\section*{Critical curvature for the bowl-to-cylinder bifurcation of a metallized wafer}

\subsection*{Premises and conventions}

I treat the wafer as a flat, homogeneous, isotropic elastic disk of radius $R$, thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$, with $0<\nu<1/2$. It is free: no weight, no contact, no edge load. The $z$ axis starts at the mid-plane and points towards the back metal. I use these premises.

\begin{enumerate}
\item The plate obeys von K\'arm\'an kinematics: small strains, small slopes, and in-plane strains that retain the squares of the slopes.
\item The metal is a thin layer at $z=h/2$. It carries an equibiaxial force per length $f$ (stress times metal thickness) that keeps its value while the wafer deforms. I take $f>0$, which is tension.
\item The curvature is uniform over the disk. Up to a rigid motion,
\begin{equation}
w(x,y)=\tfrac12\left(\kappa_{xx}x^2+2\kappa_{xy}xy+\kappa_{yy}y^2\right).
\end{equation}
\end{enumerate}

Positive curvature raises the edge towards the metal side. Stability below means stability within this family of shapes, with the in-plane displacements free to adjust. I abbreviate the two invariants of the curvature tensor, written with its principal values $\kappa_1,\kappa_2$, as
\begin{equation}
s=\kappa_{xx}+\kappa_{yy}=\kappa_1+\kappa_2,\qquad
g=\kappa_{xx}\kappa_{yy}-\kappa_{xy}^2=\kappa_1\kappa_2 .
\end{equation}

\subsection*{Step 1: bending energy and the work of the metal}

With in-plane displacements $u_i$, the mid-plane strain is
\begin{equation}
e_{ij}=\tfrac12\left(\partial_i u_j+\partial_j u_i+\partial_i w\,\partial_j w\right),
\end{equation}
and the strain at height $z$ is $e_{ij}-z\kappa_{ij}$. Integrating the plane-stress energy density over $-h/2<z<h/2$ removes the cross terms, which are odd in $z$. The part quadratic in curvature is, per area,
\begin{equation}
U_b=\frac D2\left[s^2-2(1-\nu)g\right],\qquad D=\frac{Eh^3}{12(1-\nu^2)} .
\end{equation}
The metal follows the strain at $z=h/2$, so its energy per area changes by
\begin{equation}
U_f=f\,(e_{xx}+e_{yy})-\frac{fh}{2}\,s .
\end{equation}

To define the linear Stoney curvature $\kappa_0$, I drop the slope squares in $e_{ij}$. The curvature then enters through $U_b-fhs/2$ alone. For $\kappa_1=\kappa_2=\kappa$ this is $D(1+\nu)\kappa^2-fh\kappa$, with its minimum at
\begin{equation}
\kappa_0=\frac{fh}{2D(1+\nu)}=\frac{6(1-\nu)f}{Eh^2}.
\end{equation}
I keep $\kappa_0$ as the load parameter. Thus $fh/2=D(1+\nu)\kappa_0$ also when the actual curvature differs from $\kappa_0$.

\subsection*{Step 2: removing the uniform in-plane strain}

The first term of $U_f$ couples the metal to the mid-plane strain. I shift that strain by a constant,
\begin{equation}
\hat e_{ij}=e_{ij}+\frac{(1-\nu)f}{Eh}\,\delta_{ij}.
\end{equation}
Let $C$ be the plane-stress membrane stiffness of the plate. On an equibiaxial strain it acts as multiplication by $Eh/(1-\nu)$, so it turns the added strain into $f\delta_{ij}$. Completing the square gives
\begin{equation}
\tfrac12\,e:C:e+f\,(e_{xx}+e_{yy})=\tfrac12\,\hat e:C:\hat e-\frac{(1-\nu)f^2}{Eh}.
\end{equation}
The last term is constant. The remaining membrane problem has the resultant $T=C:\hat e$, which is the plate resultant plus the metal force. At fixed curvature the membrane energy is a convex quadratic function of $u_i$. A field with $\partial_jT_{ij}=0$ inside and zero traction at the edge therefore minimizes it.

\subsection*{Step 3: membrane energy at given curvature}

Eliminating $u_i$ from the strains gives the compatibility condition
\begin{equation}
\partial_y^2\hat e_{xx}+\partial_x^2\hat e_{yy}-2\,\partial_x\partial_y\hat e_{xy}
=(\partial_x\partial_y w)^2-\partial_x^2w\,\partial_y^2w=-g .
\end{equation}
The constant shift has dropped out. I satisfy equilibrium with an Airy function $\phi$,
\begin{equation}
T_{xx}=\partial_y^2\phi,\qquad T_{yy}=\partial_x^2\phi,\qquad T_{xy}=-\partial_x\partial_y\phi .
\end{equation}
The inverse elastic law is $Eh\,\hat e_{xx}=T_{xx}-\nu T_{yy}$, its counterpart for $yy$, and $Eh\,\hat e_{xy}=(1+\nu)T_{xy}$. Inserted into compatibility, it yields
\begin{equation}
\nabla^4\phi=-Eh\,g .
\end{equation}
Since $\nabla^4r^4=64$ and $\nabla^4r^2=0$, a solution with $\phi=\partial_r\phi=0$ at $r=R$ is
\begin{equation}
\phi=-\frac{Eh\,g}{64}\,(R^2-r^2)^2 .
\end{equation}
Its resultants are
\begin{equation}
T_{rr}=\frac{1}{r}\frac{d\phi}{dr}=\frac{Eh\,g}{16}(R^2-r^2),\qquad
T_{\theta\theta}=\frac{d^2\phi}{dr^2}=\frac{Eh\,g}{16}(R^2-3r^2),
\end{equation}
with $T_{r\theta}=0$. The edge traction vanishes. The disk is simply connected, so the compatible strain belongs to a single-valued displacement, and this field is the minimizer. It is axisymmetric even when the deflection is not, because the deflection enters through the uniform $g$.

The energy density is
\begin{equation}
\frac{1}{2Eh}\left[(T_{rr}+T_{\theta\theta})^2-2(1+\nu)T_{rr}T_{\theta\theta}\right].
\end{equation}
The second term integrates to zero, because
\begin{equation}
\int_0^R T_{rr}T_{\theta\theta}\,r\,dr=\int_0^R\frac{d\phi}{dr}\frac{d^2\phi}{dr^2}\,dr
=\frac12\left[\left(\frac{d\phi}{dr}\right)^2\right]_0^R=0 .
\end{equation}
For the first term I use $T_{rr}+T_{\theta\theta}=Eh\,g\,(R^2-2r^2)/8$ and substitute $v=r^2$:
\begin{equation}
\int_0^R(R^2-2r^2)^2\,2\pi r\,dr=\pi\int_0^{R^2}(R^2-2v)^2\,dv=\frac{\pi R^6}{3}.
\end{equation}
Dividing by the area $\pi R^2$, I get the membrane energy per area
\begin{equation}
U_m=\frac{1}{2Eh}\,\frac{E^2h^2g^2}{64}\,\frac{R^4}{3}=\frac{EhR^4}{384}\,g^2 .
\end{equation}

\subsection*{Step 4: the energy as a sum of two squares}

Apart from the constant of Step 2, the energy per area is
\begin{equation}
U=\frac D2\left[s^2-2(1-\nu)g\right]-D(1+\nu)\kappa_0\,s+\frac{EhR^4}{384}\,g^2 .
\end{equation}
I define $\kappa_c>0$ by matching the coefficient of $g^2$:
\begin{equation}
\frac{EhR^4}{384}=\frac{D(1-\nu)}{2\kappa_c^2}.
\end{equation}
Inserting $D$, the modulus cancels:
\begin{equation}
\kappa_c^2=\frac{192\,D(1-\nu)}{EhR^4}=\frac{16h^2}{(1+\nu)R^4},\qquad
\kappa_c=\frac{4h}{R^2\sqrt{1+\nu}} .
\end{equation}
Completing both squares, I find
\begin{equation}
U=\frac D2\left\{\left[s-(1+\nu)\kappa_0\right]^2+\frac{1-\nu}{\kappa_c^2}\left(g-\kappa_c^2\right)^2\right\}+\mathrm{const}.
\end{equation}
The invariants cannot be chosen freely. Real principal curvatures require
\begin{equation}
s^2-4g=(\kappa_1-\kappa_2)^2\ge0 ,
\end{equation}
with equality for spherical shapes.

\subsection*{Step 5: the spherical branch and its loss of stability}

On a sphere $s=2\kappa$ and $g=\kappa^2$. Setting $dU/d\kappa=0$ gives
\begin{equation}
2\kappa-(1+\nu)\kappa_0+(1-\nu)\left(\frac{\kappa^3}{\kappa_c^2}-\kappa\right)=0,
\end{equation}
or
\begin{equation}
\kappa_0=\kappa+\frac{1-\nu}{1+\nu}\,\frac{\kappa^3}{\kappa_c^2}.
\end{equation}
The right side increases strictly with $\kappa$, so each load has one spherical equilibrium, and its curvature grows with the load. This state is also stationary against equal and opposite changes of $\kappa_{xx}$ and $\kappa_{yy}$ and against a twist $\kappa_{xy}$, since these leave $s$ unchanged and alter $g$ at second order.

I now perturb the sphere to $\kappa_1=\kappa+\delta$, $\kappa_2=\kappa-\delta$. Then $s$ is fixed, $g=\kappa^2-\delta^2$, and the energy changes by
\begin{equation}
\Delta U=\frac{D(1-\nu)}{2\kappa_c^2}\left[2(\kappa_c^2-\kappa^2)\,\delta^2+\delta^4\right].
\end{equation}
For $\kappa>\kappa_c$ a small $\delta$ lowers the energy, so the sphere is unstable. The corresponding load follows by setting $\kappa=\kappa_c$ in the equilibrium relation:
\begin{equation}
\kappa_{0c}=\kappa_c\left(1+\frac{1-\nu}{1+\nu}\right)=\frac{2\kappa_c}{1+\nu}
=\frac{8h}{R^2(1+\nu)^{3/2}} .
\end{equation}

Below this load I can show more than local stability. The energy grows without bound for large curvatures, so a minimum exists. A minimum with $s^2>4g$ would have both squares stationary in independent variables, hence $s=(1+\nu)\kappa_0$ and $g=\kappa_c^2$. That needs $(1+\nu)\kappa_0>2\kappa_c$, which is $\kappa_0>\kappa_{0c}$. For $\kappa_0\le\kappa_{0c}$ the minimum therefore lies at $s^2=4g$, and it is the single spherical equilibrium found above.

\subsection*{Step 6: the shape beyond the threshold}

For $\kappa_0>\kappa_{0c}$ both squares can vanish together, which gives the global minimum:
\begin{equation}
\kappa_1+\kappa_2=(1+\nu)\kappa_0,\qquad \kappa_1\kappa_2=\kappa_c^2 .
\end{equation}
These are the sum and product of the roots of a quadratic equation. With $2\kappa_c=(1+\nu)\kappa_{0c}$ the roots are
\begin{equation}
\kappa_{1,2}=\frac{1+\nu}{2}\left(\kappa_0\pm\sqrt{\kappa_0^2-\kappa_{0c}^2}\right).
\end{equation}
They coincide at the threshold, so the new shape departs continuously from the sphere. As $\kappa_0/\kappa_{0c}\to\infty$, I get $\kappa_1/\kappa_0\to1+\nu$ and $\kappa_2/\kappa_0\to0$: the bowl tends to a cylinder. The energy depends on $s$ and $g$ alone, so the cylinder axis may take any in-plane direction at equal energy.

I define the bow $b$ as the rise of the edge above the center. At the bifurcation it is
\begin{equation}
b_c=\frac{\kappa_cR^2}{2}=\frac{2h}{\sqrt{1+\nu}} .
\end{equation}
The radius has cancelled: the critical bow is set by thickness and Poisson ratio.

\subsection*{Numerical illustration: a thinned SiC power wafer}

I take the dimensions of a 150 mm SiC wafer thinned to 110 \textmu m and carrying back metal. The plate is an isotropic model with an assumed Poisson ratio of 0.2 and an assumed Young's modulus of 450 GPa. The metal has an assumed thickness of 1 \textmu m and an assumed tensile stress of 200 MPa. The results below belong to this model.

The bifurcation values are
\begin{itemize}
\item actual curvature $\kappa_c$ = 0.0714 m$^{-1}$;
\item linear Stoney curvature $\kappa_{0c}$ = 0.119 m$^{-1}$;
\item center-to-edge bow $b_c$ = 201 \textmu m.
\end{itemize}
The linear formula would assign the bow $\kappa_{0c}R^2/2$ = 335 \textmu m to the same load. Inverting the Stoney relation gives the critical metal force
\begin{equation}
f_c=\frac{Eh^2\kappa_{0c}}{6(1-\nu)},
\end{equation}
which is 135 N/m, or a stress of 135 MPa in the assumed metal thickness.

The assumed stress supplies $f$ = 200 N/m and $\kappa_0$ = 0.176 m$^{-1}$. This exceeds $\kappa_{0c}$, so the bowl is unstable. Its equilibrium curvature would be 0.0878 m$^{-1}$, above $\kappa_c$. The stable shape has
\begin{itemize}
\item $\kappa_1$ = 0.184 m$^{-1}$, with an edge rise $\kappa_1R^2/2$ of 517 \textmu m along the strongly curved direction;
\item $\kappa_2$ = 0.0277 m$^{-1}$, with an edge rise $\kappa_2R^2/2$ of 78.0 \textmu m at right angles to it.
\end{itemize}
The largest slope, $\kappa_1R$ = 0.0138, is consistent with the small-slope premise.

Bowls, with equal curvatures along both principal axes, are compared with the non-spherical equilibria $\kappa_1\kappa_2=\kappa_c^2$ for the 150 mm wafer at fixed thickness 110 \textmu m and $\nu$ = 0.2. As the metal force grows, the stable shape follows the bowl line up to the crossing at $\kappa_c$ and then leaves it along either arm of the hyperbola, one curvature rising while the other falls. The markers show the equilibria at the assumed stress of 200 MPa, with $E$ = 450 GPa and a metal thickness of 1 \textmu m: the unstable bowl lies beyond the crossing, and the two stable points are the same shape with its axes exchanged.

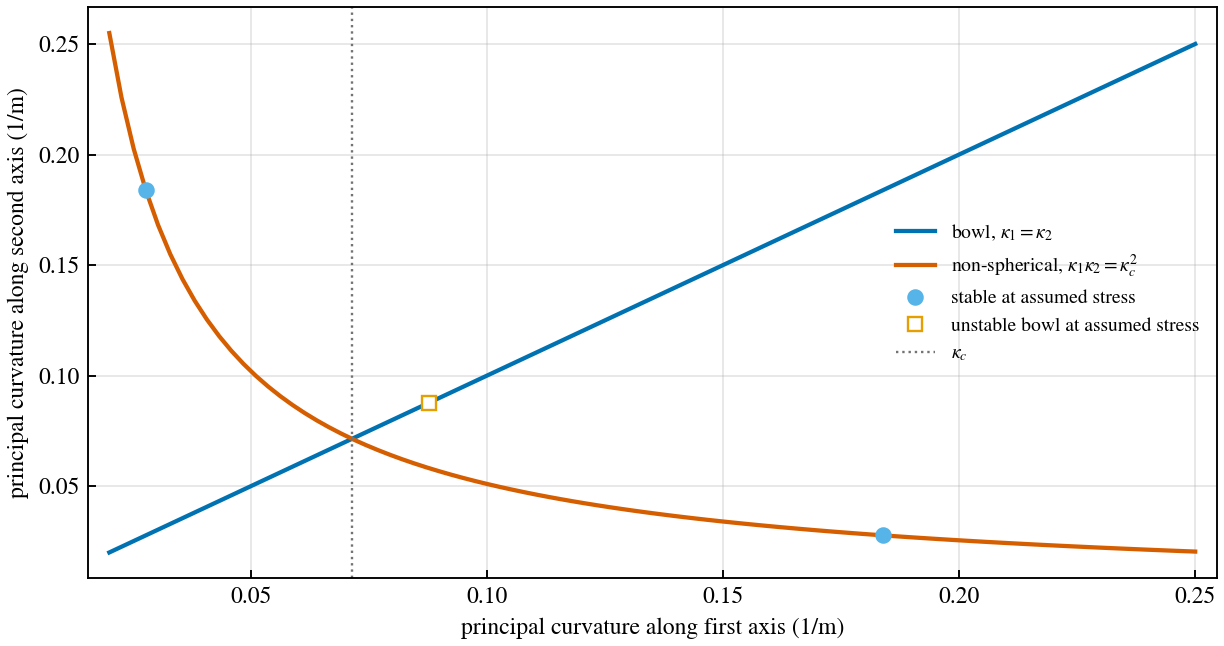

